# How far can the linear shot-noise formula for a rotating-analyser ellipsometer be trusted at Δ = 170°?

## Question

I measure an ultrathin HfO₂ film on silicon with a rotating-analyser ellipsometer. The film gives $\Delta$ = 170°, and one frame contains $N$ = 1 × 10⁶ detected photons. For the noise budget I use a model film with this $\Delta$ and an assumed $\psi$ = 10°. I set the polariser to $P=\psi$, the optimum azimuth at fixed $N$, extract the Fourier coefficients in the ordinary way, and take, in radians,

$$\sigma_\psi=\frac{\sin2\psi}{\sqrt{2N}},\qquad \sigma_\Delta=\sqrt{\frac1N\left(1+\frac1{\sin^2\Delta}\right)}.$$

The second formula diverges at $\Delta=0$ and $\Delta=\pi$, which cannot be right for an angle confined to a finite interval. My film is close to $\pi$. Which assumption fails there, what is the first correction when it is dropped, and how large is that correction for my film?

## Answer

The assumption is that the step from Fourier coefficients to $\Delta$ is **linear over the range of the noise**. That step is an arccosine, and near $\Delta=\pi$ its argument lies close to a branch point. Keeping the curvature gives the estimate a bias towards $\pi$ and a variance larger than the linear one. For your frame the bias is 0.00588°, and the standard deviation of 0.335° grows by 0.196 %.

### 1. Signal and estimator

Write $r_p/r_s=\tan\psi\,e^{i\Delta}$ for an isotropic, non-depolarising sample. Measure the polariser azimuth $P$ and the analyser azimuth $A$ from the plane of incidence, with $\psi$ and $P$ between $0$ and $\pi/2$. Take ideal polarising elements, a steady source, Poisson counts without background, and an analyser turning uniformly through a whole number of half-turns.

The field behind the analyser is proportional to $r_p\cos P\cos A+r_s\sin P\sin A$. Its squared modulus is proportional to $1+\alpha\cos2A+\beta\sin2A$, with

$$\alpha=\frac{\tan^2\psi-\tan^2P}{\tan^2\psi+\tan^2P},\qquad \beta=\sqrt{1-\alpha^2}\,\cos\Delta .$$

The signal is even in $\Delta$, so we take $0<\Delta<\pi$ and abbreviate $c=\cos\Delta$, $s=\sin\Delta$.

Let the analyser azimuth be recorded for each count. Given the total $N$ of a Poisson process, the $N$ phases $\theta_k=2A_k$, taken modulo $2\pi$, are independent and have the density

$$p(\theta)=\frac{1+\alpha\cos\theta+\beta\sin\theta}{2\pi}.\tag{1}$$

Ordinary Fourier estimation gives each count the same weight:

$$\hat\alpha=\frac1N\sum_k2\cos\theta_k,\qquad \hat\beta=\frac1N\sum_k2\sin\theta_k .$$

Averaging with (1) shows that these estimates are unbiased, with

$$\operatorname{Var}\hat\alpha=\frac{2-\alpha^2}{N},\qquad \operatorname{Var}\hat\beta=\frac{2-\beta^2}{N},\qquad \operatorname{Cov}(\hat\alpha,\hat\beta)=-\frac{\alpha\beta}{N}.\tag{2}$$

Equation (2) holds for any $N$. The angles follow by inversion:

$$\hat\psi=\arctan\left(\tan P\sqrt{\frac{1+\hat\alpha}{1-\hat\alpha}}\right),\qquad \hat\Delta=\arccos\frac{\hat\beta}{\sqrt{1-\hat\alpha^2}}.\tag{3}$$

If noise carries the argument of the arccosine beyond $\pm1$, we clip it to $\pm1$. A frame with $|\hat\alpha|\ge1$ is assigned fixed angles within the allowed ranges.

### 2. Where linearity enters

The linear theory replaces (3) by its differentials,

$$d\psi=\frac{\sin2\psi}{2(1-\alpha^2)}\,d\alpha,\qquad d\Delta=-\frac1s\left(\frac{d\beta}{\sqrt{1-\alpha^2}}+\frac{c\,\alpha\,d\alpha}{1-\alpha^2}\right).$$

This replacement is the assumption in question. Combined with (2) it gives

$$\sigma_\psi^2=\frac{\sin^22\psi}{4N}\,\frac{2-\alpha^2}{(1-\alpha^2)^2},\qquad \sigma_\Delta^2=\frac1{Ns^2}\left[\frac2{1-\alpha^2}-c^2+\frac{c^2\alpha^4}{(1-\alpha^2)^2}\right].$$

At a fixed number $N$ of detected photons both increase with $\alpha^2$, so the optimum of the linear theory at fixed $N$ is $\alpha=0$, which means $P=\psi$. There they reduce to your two formulas. From here on we keep $P=\psi$, so that $\beta=c$, and call the linear result for $\Delta$

$$\sigma_0^2=\frac{1+s^2}{Ns^2}.$$

To see what was discarded, let $w=\cos\hat\Delta-c$ be the error of the cosine. Taylor's theorem gives

$$\hat\Delta-\Delta=-\frac{w}{s}-\frac{c\,w^2}{2s^3}-\frac{(1+2c^2)\,w^3}{6s^5}+\dots\tag{4}$$

The second term is $cw/(2s^2)$ times the first. To leading order $w$ has the standard deviation $s\sigma_0$, so the expansion parameter is

$$\varepsilon=\frac{\sigma_0}{s}=\sqrt{\frac{1+s^2}{Ns^4}}.\tag{5}$$

The nearer branch point of the arccosine lies at a distance $1-|c|=s^2/(1+|c|)$ from $c$. That distance equals $1/[(1+|c|)\varepsilon]$ standard deviations of $w$. The condition for linearity, $\varepsilon\ll1$, therefore reads $N\sin^4\Delta\gg1$, and at fixed $N$ it fails as $\Delta$ approaches $0$ or $\pi$.

### 3. Expansion of the estimate

Write $\hat\alpha=x$ and $\hat\beta=c+y$. Both $x$ and $y$ are of order $N^{-1/2}$. The first correction to the variance is of order $N^{-2}$, so it includes the product of a first-order and a third-order term, and we must expand to third order.

The errors $x$ and $y$ are means of independent bounded variables. By Hoeffding's inequality, the probability that either exceeds a fixed threshold falls exponentially with $N$. At fixed $\Delta$ the clipping rule consequently contributes nothing to any power of $1/N$.

From (3),

$$w=\frac{c+y}{\sqrt{1-x^2}}-c=y+\frac{c\,x^2}{2}+\frac{x^2y}{2}+\dots$$

Insert this in (4), collect equal orders and use $s^2+c^2=1$. Then $\hat\Delta-\Delta=\delta_1+\delta_2+\delta_3+\dots$, with

$$\delta_1=-\frac ys,\qquad \delta_2=-\frac{c\,(s^2x^2+y^2)}{2s^3},\qquad \delta_3=-\frac{x^2y}{2s^3}-\frac{(1+2c^2)\,y^3}{6s^5}.\tag{6}$$

The moments of $x$ and $y$ follow from those of a single photon, which contributes $u=2\cos\theta$ to $Nx$ and $v=2\sin\theta-c$ to $Ny$. With the density $(1+c\sin\theta)/2\pi$, both have zero mean, and

$$\langle u^2\rangle=2,\qquad \langle v^2\rangle=1+s^2,\qquad \langle u^2v\rangle=-c,\qquad \langle v^3\rangle=-c\,(1+2s^2).$$

Moments odd in $u$ vanish, because $\theta\to\pi-\theta$ reverses $u$ and leaves $v$ and the density unchanged.

For a mean of $N$ independent terms, a cumulant of order $n$ is the single-term cumulant divided by $N^{n-1}$. Hence

$$\langle x^2\rangle=\frac2N,\qquad \langle y^2\rangle=\frac{1+s^2}N,\qquad \langle x^2y\rangle=-\frac c{N^2},\qquad \langle y^3\rangle=-\frac{c\,(1+2s^2)}{N^2},$$

and, up to terms of order $N^{-3}$,

$$\langle x^4\rangle=\frac{12}{N^2},\qquad \langle x^2y^2\rangle=\frac{2(1+s^2)}{N^2},\qquad \langle y^4\rangle=\frac{3(1+s^2)^2}{N^2}.$$

Fifth and higher moments are of order $N^{-3}$ or smaller. The third moments have the same order in $N$ as the fourth, so the skewness of the photon distribution belongs in the first correction.

### 4. Bias and variance

The mean of $\delta_1$ vanishes, and that of $\delta_3$ is of order $N^{-2}$. The leading bias is thus the mean of $\delta_2$:

$$\boxed{\,b=-\frac{c\,(1+3s^2)}{2Ns^3}\,}\tag{7}$$

For $\Delta>\pi/2$ the cosine is negative and $b$ is positive. The arccosine steepens towards its branch point, so a fluctuation towards $\pi$ moves the estimate farther than an equal fluctuation away from it. Measured against the linear standard deviation, the bias is of first order in $\varepsilon$:

$$\frac b{\sigma_0}=-\frac{c\,(1+3s^2)}{2(1+s^2)}\,\varepsilon .$$

The variance is $\operatorname{Var}\delta_1=\sigma_0^2$ plus three terms of order $N^{-2}$:

$$\operatorname{Var}\delta_2=\frac{c^2\left[4s^4+(1+s^2)^2\right]}{2N^2s^6},$$

$$2\langle\delta_1\delta_2\rangle=-\frac{c^2(1+3s^2)}{N^2s^4},$$

$$2\langle\delta_1\delta_3\rangle=\frac{2s^2(1+s^2)+(1+2c^2)(1+s^2)^2}{N^2s^6}.$$

The middle term comes from the skewness. With $c^2=1-s^2$ the three add up to

$$\frac{7+11s^2+s^4-3s^6}{2N^2s^6}=\frac{(1+s^2)^2\,(7-3s^2)}{2N^2s^6}.$$

Taking out a factor $\sigma_0^2$ leaves

$$\boxed{\,\operatorname{Var}\hat\Delta=\sigma_0^2\left[1+\frac{7-3s^2}{2}\,\varepsilon^2+O(N^{-2})\right]}\tag{8}$$

Since $s^2\le1$, the correction is positive. For the standard deviation it reads, to the same order,

$$\sigma_\Delta=\sigma_0\left(1+\frac{N_*}{N}\right),\qquad N_*=\frac{(1+s^2)(7-3s^2)}{4s^4}.\tag{9}$$

Equations (7) to (9) are expansions in $1/N$ at fixed $0<\Delta<\pi$, under the premises of section 1 with $P=\psi$.

The same steps apply to $\hat\psi$, which depends on $x$ and not on $y$. With $S=\sin2\psi$ and $C=\cos2\psi$, equation (3) expands as

$$\hat\psi-\psi=\frac S2\left[x+\frac C2x^2+\frac{1+2C^2}{6}x^3+\dots\right].$$

Using $\langle x^3\rangle=0$ and the moments above,

$$\langle\hat\psi\rangle-\psi=\frac{SC}{2N},\qquad \operatorname{Var}\hat\psi=\frac{S^2}{2N}\left[1+\frac{2+5C^2}{N}\right],\tag{10}$$

each to the order shown. Neither expression contains $\Delta$, and the relative correction to this variance is at most $7/N$.

### 5. What replaces the divergence

Put $d=\pi-\Delta$ and $\hat d=\pi-\hat\Delta$, and let $N\to\infty$ with $dN^{1/4}$ held fixed. In this limit $d^2$ and $y$ are both of order $N^{-1/2}$, while the terms of $w$ that contain $x^2$ are of order $1/N$ or smaller and drop out. By the central limit theorem $y=\xi/\sqrt N$, with $\xi$ a standard normal variable.

The relation $1+\cos\hat\Delta=1+c+w$ becomes $\hat d^2/2=d^2/2+\xi/\sqrt N$. With the clipping rule,

$$\hat d=\sqrt{\max\left(0,\;d^2+2\xi/\sqrt N\right)}.\tag{11}$$

For $d>0$, equation (5) tends to $\varepsilon=1/(d^2\sqrt N)$, and (11) reads $\hat d=d\sqrt{\max(0,1+2\varepsilon\xi)}$. Expanding for small $\varepsilon$ gives

$$\langle\hat d\rangle=d\left(1-\tfrac12\varepsilon^2-\tfrac{15}8\varepsilon^4+\dots\right),$$

while $\langle\hat d^2\rangle=d^2$ up to exponentially small terms. The bias of $\hat\Delta$ is then $d\varepsilon^2/2=1/(2Nd^3)$, and the variance is $d^2\varepsilon^2(1+\tfrac72\varepsilon^2)$. These agree with (7) and (8) for $c\to-1$ and $s\to d$.

Equation (11) also holds at $d=0$. There half of the frames are clipped, and $\langle\max(0,\xi)\rangle=1/\sqrt{2\pi}$ gives the root-mean-square error

$$\sqrt{\left\langle(\hat\Delta-\pi)^2\right\rangle}=\left(\frac2{\pi N}\right)^{1/4}.\tag{12}$$

The error at $\Delta=\pi$ is finite, and it falls as $N^{-1/4}$. The linear formula diverges because it describes this slower decrease with a coefficient of $N^{-1/2}$. For your photon number, (12) gives 1.62°.

### 6. Size of the correction for your film

At $\Delta$ = 170° we have $s$ = 0.174, and (9) gives $N_*$ = 1960, compared with $N_*=2$ at $\Delta=\pi/2$. The table evaluates (5), (7) and (9) for your frame and for frames with ten times fewer and ten times more photons. None of its entries depends on $\psi$.

| $N$ | $\varepsilon$ | $\sigma_0$ (degrees) | bias $b$ (degrees) | $b/\sigma_0$ | rise of $\sigma_\Delta$ (%) |
|---|---|---|---|---|---|
| 1 × 10⁵ | 0.106 | 1.06 | 0.0588 | 0.0555 | 1.96 |
| 1 × 10⁶ | 0.0337 | 0.335 | 0.00588 | 0.0175 | 0.196 |
| 1 × 10⁷ | 0.0106 | 0.106 | 5.88 × 10⁻⁴ | 0.00555 | 0.0196 |

In your frame the branch point lies 15.0 standard deviations from the true cosine. The limiting form (11) shows how much the higher orders add, since its moments can be integrated numerically without expanding in $\varepsilon$. At the $\varepsilon$ of the middle row it raises the standard deviation by 0.201 %, against 0.198 % from its own first correction $7\varepsilon^2/4$. At the $\varepsilon$ of the top row the two figures are 2.27 % and 1.98 %.

For the model film's assumed $\psi$, the linear formula gives $\sigma_\psi$ = 0.0139°. By (10), this rises by a fraction 3.21 × 10⁻⁶, and the bias of $\hat\psi$ is 9.21 × 10⁻⁶°.

For a single frame of yours, then, the first correction changes $\sigma_\Delta$ by less than one per cent, and the bias is less than a fiftieth of $\sigma_0$.

Compared with the limiting form (11), the linear formula and its first correction from (7) and (8) give nearly the same root-mean-square error at your film's $d$ = 10°, as the plot against $d=\pi-\Delta$ shows for $N$ = 1 × 10⁶ and $P=\psi$. The curves separate as $\varepsilon$ approaches 1, which it reaches near $d$ = 1.8°. Closer to $\pi$ both expansions diverge, while (11) stays finite and of the order of its value at $d=0$, 1.62°.

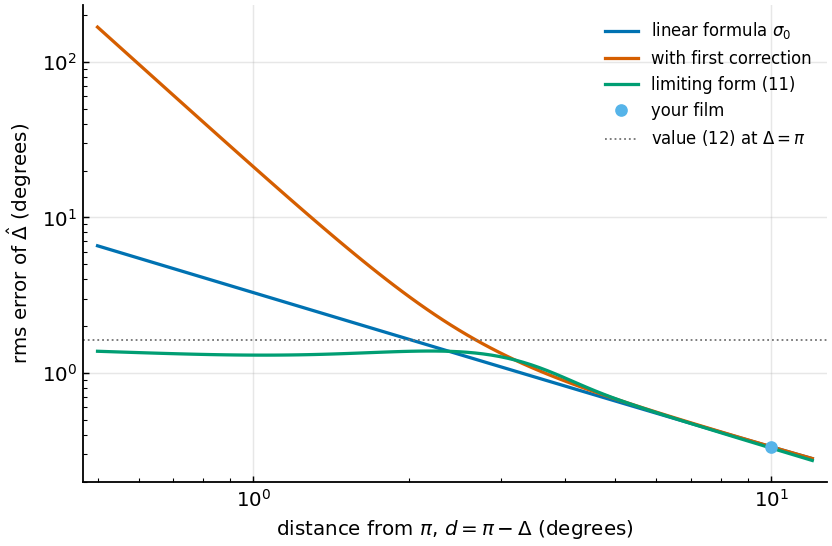

The bias gains weight when frames are averaged. If you invert $M$ independent frames separately and average the values of $\hat\Delta$, the random error falls as $\sigma_0/\sqrt M$ while $b$ stays fixed. To leading order the two are equal at

$$M_*=\frac{\sigma_0^2}{b^2}=\frac{4Ns^4(1+s^2)}{c^2(1+3s^2)^2},$$

which is 3200 frames for your film and photon number. If you instead average $\hat\alpha$ and $\hat\beta$ over the frames and apply (3) once, the result is the estimator for a single frame of $MN$ photons. The bias (7) and the relative correction in (9) then both fall by the factor $M$.